Temperature of minimum silicon content of the gas

A gas of hydrogen and chlorine compounds stands in equilibrium with solid silicon. Silicon can pass between solid and gas, while all chlorine stays in the gas. The aim is a condition for the temperature at which the gas holds least silicon, together with a test that separates a minimum from a maximum.

At each line marked STOP, cover what follows and predict the next step.

1. Premises and conventions

The solid is pure silicon with activity 1. The gas is ideal. Every pressure is divided by the standard pressure p° = 1 atm, so that pressures are pure numbers.

x = pressure of HCl
g = pressure of H₂
pᵢ = pressure of silicon species i

Each silicon species has the formula SiHₘClₙ, with one silicon atom. Its numbers of hydrogen and chlorine atoms are called mᵢ and nᵢ. The sums below run over the silicon species.

Total chlorine pressure: P_Cl = x + Σ nᵢpᵢ
Silicon content: P_Si = Σ pᵢ

P_Cl counts chlorine atoms: a molecule with three chlorine atoms contributes three times its own pressure. P_Si counts silicon atoms in the same way.

Excess hydrogen enters as a premise with two parts. First, g does not change with temperature. Second, the total pressure is set equal to g and the hydrogen atoms are counted as 2g. An atomic ratio r = Cl/H then fixes the chlorine pressure:

P_Cl = 2rg

Both g and P_Cl are therefore constants while the temperature T varies.

2. The pressure of each species

Form one mole of species i from silicon, HCl and H₂:

Si(s) + nᵢ HCl + ½(mᵢ − nᵢ) H₂ → species i

The hydrogen atoms balance, because nᵢ + (mᵢ − nᵢ) = mᵢ. A negative coefficient of H₂ means that H₂ is released.

STOP. Which power of x appears in pᵢ?

The law of mass action, with silicon at activity 1, gives

pᵢ = Kᵢ x^nᵢ g^((mᵢ − nᵢ)/2)

For four species this reads

SiCl₄: p = K x⁴/g²
SiHCl₃: p = K x³/g
SiH₂Cl₂: p = K x²
SiCl₂: p = K x²/g

Let Hᵢ be the standard enthalpy of the forming reaction, per mole of species i. A negative Hᵢ means an exothermic reaction. The van 't Hoff equation is

d ln Kᵢ/dT = Hᵢ/(RT²)

The factor 1/(RT²) is the same for all species. It disappears with a new temperature variable:

τ = −1/(RT), dτ/dT = 1/(RT²)

τ rises with T, so a minimum in τ is a minimum in T. The van 't Hoff equation becomes

d ln Kᵢ/dτ = Hᵢ

From here on a prime denotes d/dτ.

3. How one pressure responds to temperature

STOP. Is the relative change of pᵢ equal to Hᵢ alone?

It is not, because x changes too: the silicon species take up or release chlorine. Write

λ = (ln x)′

Take the logarithm of the expression for pᵢ and differentiate at constant g:

(ln pᵢ)′ = Hᵢ + nᵢλ

Multiply by pᵢ:

pᵢ′ = pᵢ(Hᵢ + nᵢλ)

The first term is the direct effect of temperature on the equilibrium constant. The second is the effect of the changing HCl pressure, and it grows with the number of chlorine atoms in the species.

4. Chlorine conservation fixes λ

One unknown is left, and one equation has not been used.

STOP. Which equation is it, and what does it give?

It is the constancy of P_Cl. Its derivative vanishes:

0 = x′ + Σ nᵢpᵢ′

Insert x′ = xλ and the result for pᵢ′:

0 = xλ + Σ nᵢpᵢHᵢ + λ Σ nᵢ²pᵢ

The square of nᵢ has two sources. One factor nᵢ counts the chlorine atoms in the molecule, and the other is the exponent of x in the law of mass action.

Four abbreviations keep the next lines short:

A = Σ pᵢHᵢ
B = Σ nᵢpᵢHᵢ
N = Σ nᵢpᵢ
D = x + Σ nᵢ²pᵢ

Then

λ = −B/D

Since x is positive and no pᵢ is negative, D is positive and the division is allowed. By the implicit function theorem the same fact makes x a differentiable function of τ.

5. The condition for a stationary silicon content

STOP. Sum pᵢ′ over the species and insert λ. What is P_Si′?

P_Si′ = Σ pᵢ(Hᵢ + nᵢλ) = A + Nλ = A − NB/D

At a minimum inside a temperature interval the derivative vanishes. Hence A = NB/D, or in full:

Σ pᵢHᵢ = (Σ nᵢpᵢ)(Σ nᵢpᵢHᵢ) / (x + Σ nᵢ²pᵢ)

This is the required condition. The pressures in it are equilibrium pressures at the temperature sought, and the enthalpies are taken at that temperature. Constant enthalpies were not assumed so far.

The condition says that P_Si is stationary. A maximum satisfies it as well, so a second derivative is needed in Section 7.

6. What the condition balances

Collect the terms of P_Si′ that belong to one species:

P_Si′ = Σ wᵢpᵢHᵢ, with wᵢ = 1 − nᵢN/D

The weight wᵢ corrects for chlorine. If species i becomes more stable, it binds more chlorine, x falls, and the other species lose silicon. The weight is the net gain of silicon per unit of direct gain.

STOP. Can a weight be negative?

Multiply the weight by D and write out the sums:

Dwᵢ = D − nᵢN = x + Σⱼ nⱼ(nⱼ − nᵢ)pⱼ

Terms with nⱼ < nᵢ are negative, so a negative weight is possible when x is small. The weight falls as nᵢ rises, which means that the species with most chlorine decides. For the four species listed above this is SiCl₄, and all weights are positive if

x > 3p(SiHCl₃) + 4p(SiH₂Cl₂) + 4p(SiCl₂)

Now add two premises: all weights are positive, and SiCl₂ is the one endothermic species while the chlorosilanes are exothermic. Then

P_Si′ = w(SiCl₂) p(SiCl₂) H(SiCl₂) − Σ wᵢpᵢ|Hᵢ|

where the last sum runs over the chlorosilanes. On the cold side of a minimum P_Si′ is negative, so the chlorosilane sum is the larger part. On the hot side P_Si′ is positive, and the SiCl₂ term is the larger part. In this sense the control of the temperature response passes from exothermic chlorosilanes to endothermic SiCl₂.

What changes hands is the weighted product of pressure and enthalpy. The minimum is not defined by equal pressures of SiCl₂ and chlorosilanes.

7. Minimum or maximum?

Take the enthalpies as constant from here on. Write hᵢ = Hᵢ + nᵢλ, so that pᵢ′ = pᵢhᵢ and P_Si′ = Σ pᵢhᵢ.

STOP. Differentiate P_Si′ once more. Which new unknown appears?

Since hᵢ′ = nᵢλ′, the new unknown is λ′:

P_Si″ = Σ pᵢhᵢ² + Nλ′

Chlorine conservation supplies it. Section 4 gave 0 = xλ + Σ nᵢpᵢhᵢ. Differentiate this line:

0 = xλ² + xλ′ + Σ nᵢpᵢhᵢ² + λ′ Σ nᵢ²pᵢ

The two terms with λ′ add up to Dλ′, so

λ′ = −(xλ² + Σ nᵢpᵢhᵢ²)/D

Insert this in P_Si″ and collect the terms with hᵢ²:

P_Si″ = Σ wᵢpᵢhᵢ² − (N/D)xλ²

Where P_Si′ = 0, the chain rule gives

d²P_Si/dT² = P_Si″/(RT²)²

A positive P_Si″ at a stationary point therefore proves a local minimum in T. The sign of P_Si″ is found by evaluating the whole expression at the stationary point.

8. A case that can be solved by hand

Suppose that all silicon species present carry the same number n of chlorine atoms, with n > 0.

STOP. What becomes of the condition?

Now N = nP_Si, B = nA and D = x + n²P_Si. The derivative simplifies:

P_Si′ = A(1 − n²P_Si/D) = Ax/D

The factor x/D is positive, so the condition reduces to A = 0:

Σ pᵢHᵢ = 0

Then B = 0, hence λ = 0 and hᵢ = Hᵢ. All weights equal x/D, and

P_Si″ = (x/D) Σ pᵢHᵢ²

This is positive unless every Hᵢ is zero. Each stationary point is then a strict minimum. Two such minima would enclose a maximum, which would be a stationary point of the wrong kind, so there is at most one.

Apply this to SiH₂Cl₂ (label a, exothermic) and SiCl₂ (label d, endothermic), both with n = 2. The condition is

p_d H_d = p_a |H_a|

STOP. Will the temperature of the minimum depend on the chlorine pressure?

Insert p_a = K_a x² and p_d = K_d x²/g. The factor x² cancels:

K_d/K_a = g|H_a|/H_d

With constant reaction entropies σ, ln K = σ/R − H/(RT). Take the logarithm of the condition:

(σ_d − σ_a)/R − (H_d − H_a)/(RT) = ln(g|H_a|/H_d)

Solve for T:

T = (H_d − H_a) / [σ_d − σ_a − R ln(g|H_a|/H_d)]

A minimum at a finite positive temperature requires a positive denominator. The chlorine pressure has dropped out. At the minimum the pressure ratio is p_d/p_a = |H_a|/H_d, so the species whose enthalpy is smaller in size has the larger pressure.

With different nᵢ the powers of x do not cancel in this way. The general condition must then be solved together with the chlorine balance.

9. Consequence for deposition

Let a feed gas bring s₀ silicon atoms per chlorine atom, and let it reach equilibrium with the solid. The gas keeps P_Si/P_Cl silicon atoms per chlorine atom. The difference goes to the solid:

silicon deposited per chlorine atom = s₀ − P_Si/P_Cl

A negative value means etching. At fixed s₀ and P_Cl the deposited amount has a local maximum where P_Si has its local minimum.

10. Numerical illustration

Take Cl/H = 0.01 and a hydrogen pressure of 1 atm. The premise of excess hydrogen gives P_Cl = 2rg = 0.0200.

The model gas contains HCl, H₂ and the four silicon species of Section 2. Their reaction enthalpies H and entropies σ are assumed constants:

SiCl₄: H = −280 kJ/mol, σ = −170 J/(mol K)
SiHCl₃: H = −215 kJ/mol, σ = −130 J/(mol K)
SiH₂Cl₂: H = −140 kJ/mol, σ = −105 J/(mol K)
SiCl₂: H = +20 kJ/mol, σ = +20 J/(mol K)

The results belong to this model.

STOP. There are two unknowns, T and x. How can they be found?

For a trial temperature compute the four constants from ln K = σ/R − H/(RT). Then solve the chlorine balance for x:

x + Σ nᵢKᵢ x^nᵢ g^((mᵢ − nᵢ)/2) = P_Cl

The left side rises steadily from zero as x grows, so there is one positive root. With this x evaluate A − NB/D. Start with the trial temperatures 1500 K and 1550 K, and change T by the secant rule until this difference vanishes.

The result is

T_min = 1517 K, x = 0.0183

The pressures and weights at this temperature are

SiCl₄: p = 6.43 × 10⁻⁷, w = 0.682
SiHCl₃: p = 2.50 × 10⁻⁵, w = 0.761
SiH₂Cl₂: p = 7.24 × 10⁻⁵, w = 0.841
SiCl₂: p = 7.57 × 10⁻⁴, w = 0.841

Check the condition by dividing both sides by P_Si. The left side, A/P_Si, is −0.635 kJ/mol. The right side, NB/(D P_Si), is −0.635 kJ/mol. The mean enthalpy is not zero here, as it would be for equal nᵢ.

The weighted form shows the balance directly. Per mole of silicon in the gas, SiCl₂ contributes +14.9 kJ/mol and the chlorosilanes together −14.9 kJ/mol.

STOP. Which carries more silicon at the minimum, SiCl₂ or the chlorosilanes?

SiCl₂ carries 88.5 percent of it. Its assumed enthalpy is smaller in size than those of the chlorosilanes, so it needs a larger pressure to balance them.

The minimum is not defined by equal pressures of SiCl₂ and chlorosilanes, as Section 6 stated, and the figure shows this with the silicon content P_Si/P_Cl and its two parts against temperature, at Cl/H = 0.01 and a hydrogen pressure of 1 atm. The chlorosilane part falls on heating and crosses the SiCl₂ part well below T_min. The sum of the two keeps falling beyond this crossing and is least only at the vertical line.

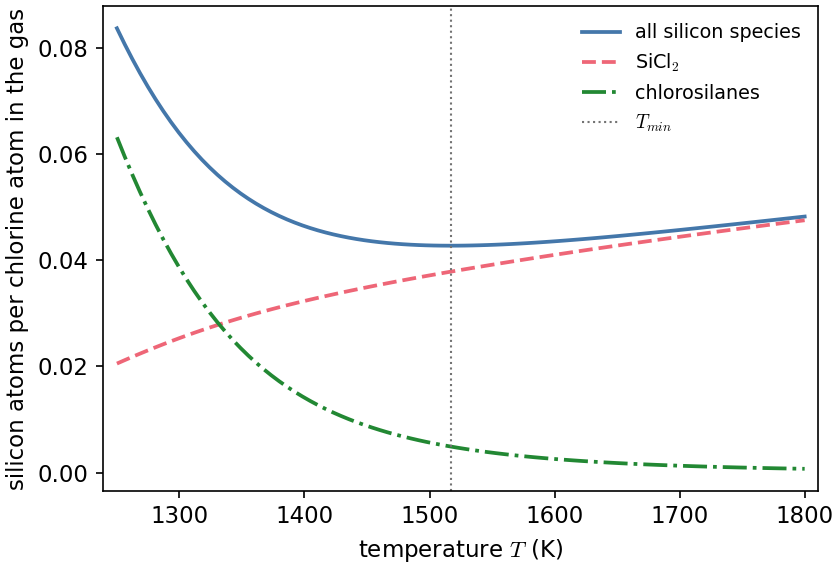

The second derivative of Section 7 is positive at this point, which proves a local minimum. The silicon content per chlorine atom shows the same:

100 K below T_min: P_Si/P_Cl = 0.0452
at T_min: P_Si/P_Cl = 0.0428
100 K above T_min: P_Si/P_Cl = 0.0439

For the model gas at Cl/H = 0.01 and 1 atm, the silicon content is therefore least, compared with neighbouring temperatures, at 1517 K.